**Student:** An electron in silicon that is captured and released again and again obeys rate equations. Why should a formula about waiting times describe it?

**Lecturer:** Let us derive both and compare. A walker starts at $x=0$, and its first wait starts at $t=0$. All waits and jumps are mutually independent, with densities $\psi(t)$ and $\lambda(x)$. The argument $s>0$ denotes the Laplace transform $\int_0^\infty e^{-st}\cdots dt$, and the argument $k$ the Fourier transform with $e^{ikx}$.

The probability that a wait is still unfinished transforms to $[1-\psi(s)]/s$. Having made $n$ jumps means $n$ finished waits followed by an unfinished one, and each jump contributes a factor $\lambda(k)$. Summing over $n$ gives the Montroll–Weiss equation for the position distribution:

$$P(k,s)=\frac{1-\psi(s)}{s}\sum_{n=0}^\infty[\psi(s)\lambda(k)]^n=\frac{1-\psi(s)}{s\,[1-\psi(s)\lambda(k)]}.\tag{1}$$

For unbiased jumps of variance $\sigma^2$ in one dimension, applying $-\partial_k^2$ at $k=0$ yields

$$\langle x^2\rangle(s)=\frac{\sigma^2\psi(s)}{s\,[1-\psi(s)]}.\tag{2}$$

If the wait $\tau$ has a finite second moment, then $\psi(s)=1-\langle\tau\rangle s+\langle\tau^2\rangle s^2/2+o(s^2)$, and (2) becomes $2D/s^2+\Delta/s+o(1/s)$. By the key renewal theorem, $\langle x^2\rangle$ approaches $2Dt+\Delta$ at long times, with

$$D=\frac{\sigma^2}{2\langle\tau\rangle},\qquad \Delta=\sigma^2\,\frac{\langle\tau^2\rangle-2\langle\tau\rangle^2}{2\langle\tau\rangle^2}.\tag{3}$$

**Student:** I still see no trap.

**Lecturer:** Take one electron on an infinite chain of cells of spacing $a$, with two states per cell. When free, it hops at total rate $w$, left or right with equal probability, and is captured at rate $c$. When trapped, it stays put and is released at rate $r$. The free and trapped probabilities obey

$$\dot p_n=\tfrac w2(p_{n-1}+p_{n+1})-(w+c)p_n+rq_n,\qquad \dot q_n=cp_n-rq_n.\tag{4}$$

Start it free in cell 0. Here $\lambda(k)=\cos ka$ and $\sigma=a$. The transformed second equation gives $q=cp/(s+r)$, and the first then reads

$$[s\,g(s)+w(1-\cos ka)]\,p=1,\qquad g(s)=1+\frac{c}{s+r}.$$

Therefore

$$P(k,s)=p+q=\frac{g}{sg+w(1-\cos ka)}.\tag{5}$$

**Student:** But capture competes with hopping. How can the waits be independent?

**Lecturer:** Every hop lands in the free state of an identical cell, so each wait starts afresh, however many captures the previous one contained. The hop's direction is independent of its timing. To find the density of the first hop, delete the arrival term from (4). Then $p_0=1/(sg+w)$, and the escape flux $wp_0$ is

$$\psi(s)=\frac{w}{sg+w}=\frac{w(s+r)}{s^2+(w+\gamma)s+wr},\qquad \gamma=c+r.\tag{6}$$

Now $(1-\psi)/s=g/(sg+w)$ and $1-\psi\cos ka=[sg+w(1-\cos ka)]/(sg+w)$. Their ratio is (5). The rate equations and (1) agree at every $k$ and $s$.

**Student:** Couldn't one state per cell do the job?

**Lecturer:** One state gives an exponential wait, with $\langle\tau^2\rangle=2\langle\tau\rangle^2$, so the offset $\Delta$ vanishes. With two states, (6) inverts to

$$\psi(t)=w\,\frac{(\mu_+-r)e^{-\mu_+t}+(r-\mu_-)e^{-\mu_-t}}{\mu_+-\mu_-},$$

where $2\mu_\pm=w+\gamma\pm\sqrt{(w+\gamma)^2-4wr}$. Expanding (6) in $s$ gives

$$\langle\tau\rangle=\frac{\gamma}{wr},\qquad \langle\tau^2\rangle=2\langle\tau\rangle^2+\frac{2c}{wr^2}.$$

With the trap-free diffusion coefficient $D_0=a^2w/2$, equation (3) predicts

$$D=D_0\,\frac r\gamma,\qquad \Delta=\frac{2D_0c}{\gamma^2}.\tag{7}$$

**Student:** That came from an expansion. I want the whole time dependence.

**Lecturer:** Sum (4) over the cells. The free probability $f=\sum_np_n$ obeys $\dot f=r-\gamma f$, so $f=(r+ce^{-\gamma t})/\gamma$. Weighting the sum of both equations with $(na)^2$ gives $d\langle x^2\rangle/dt=2D_0f$. Hence

$$\langle x^2\rangle=2D_0\left[\frac r\gamma\,t+\frac{c}{\gamma^2}\left(1-e^{-\gamma t}\right)\right]=2Dt+\Delta\left(1-e^{-\gamma t}\right).\tag{8}$$

Both constants in (7) reappear, and the transform of (8) is (2).

**Student:** How large is this offset?

**Lecturer:** Take a model of silicon at 300 K. Assume a nondegenerate trap level $E_t$ = 0.35 eV below the conduction band, in the upper half of the 1.12 eV gap (compiled value, Wing 2021), and exclude exchange with the valence band. Assume also cubic cells of side $a$ = 100 nm, $D_0$ = 20 cm²/s, $c$ = 10⁷ s⁻¹ and an effective band density of states $N_c$ = 3 × 10¹⁹ cm⁻³. The results belong to this model.

Detailed balance with Boltzmann statistics fixes $r=cN_ca^3e^{-E_t/k_BT}$ = 3.96 × 10⁵ s⁻¹. The hop rate is $w$ = 4.00 × 10¹¹ s⁻¹, so $\langle\tau\rangle$ = 65.7 ps and $\langle\tau^2\rangle/\langle\tau\rangle^2$ = 7.40 × 10⁴. Equation (3) gives $D$ = 0.761 cm²/s and $\Delta$ = 370 µm². The table includes the local exponent $\alpha=d\ln\langle x^2\rangle/d\ln t=2D_0tf/\langle x^2\rangle$.

| $t$ (ns) | Equation (8) (µm²) | $2Dt+\Delta$ (µm²) | $\alpha$ |
|---|---|---|---|
| 10 | 38.1 | 372 | 0.95 |
| 100 | 254 | 385 | 0.59 |
| 1000 | 522 | 522 | 0.29 |
| 50000 | 7980 | 7980 | 0.95 |

**Student:** An exponent below one half! Isn't that subdiffusion?

**Lecturer:** It is a transient. The slope of (8) relaxes from $2D_0$ to $2D$ with time constant $1/\gamma$ = 96.2 ns, but $2Dt$ does not overtake the offset until $\Delta/2D$ = 2430 ns. Between those times the curve is flattened, and afterwards $\alpha$ returns to 1.

The passage of (8) from free to trap-limited diffusion is plotted here for our silicon model, with $D_0$ = 20 cm²/s, $D$ = 0.761 cm²/s and $\Delta$ = 370 µm², on logarithmic axes where the slope is $\alpha$. The curve starts along the trap-free line $2D_0t$, bends away near $1/\gamma$ and joins $2Dt+\Delta$ while the offset still dominates. Only well beyond $\Delta/2D$ does it approach $2Dt$, so what looked like subdiffusion is the shoulder between two lines of slope 1.

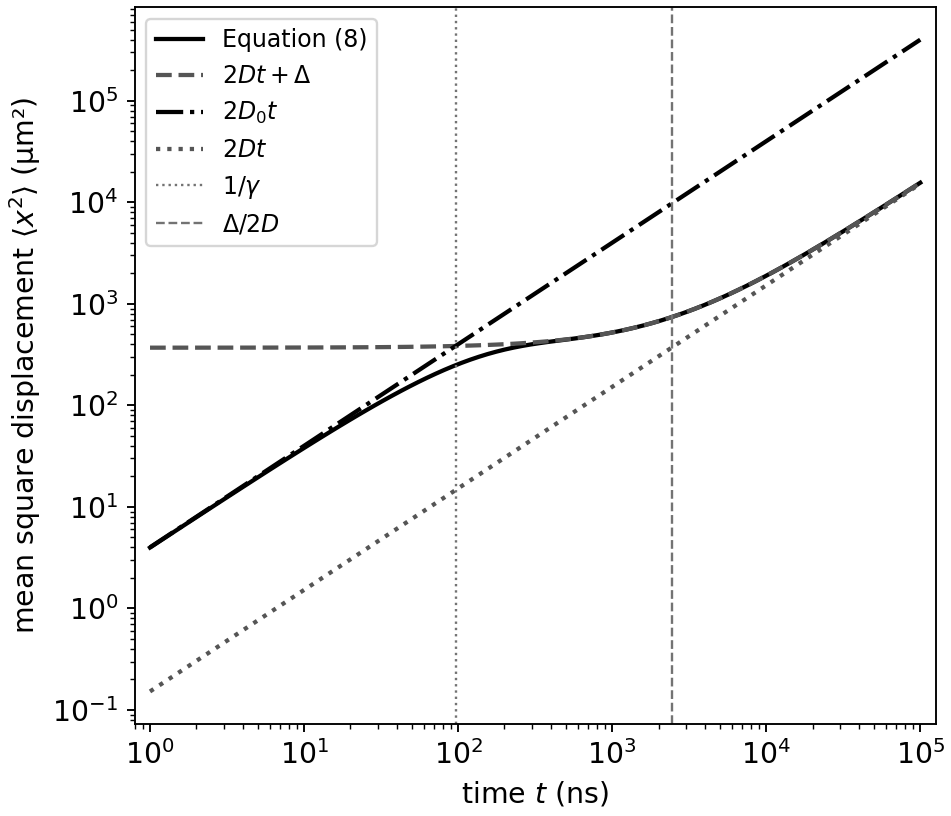

**Student:** Then start the electron in equilibrium, with $f=r/\gamma$. Now $f$ stays constant and $\langle x^2\rangle=2Dt$ at all times. Your offset is gone.

**Lecturer:** Correct, and you have changed a premise. With probability $c/\gamma$ your electron starts trapped, so its first wait is not drawn from $\psi$, as (1) requires. The coefficient $D$ is the same for both starts. The offset $\Delta$ is the extra spread an electron gains by starting free.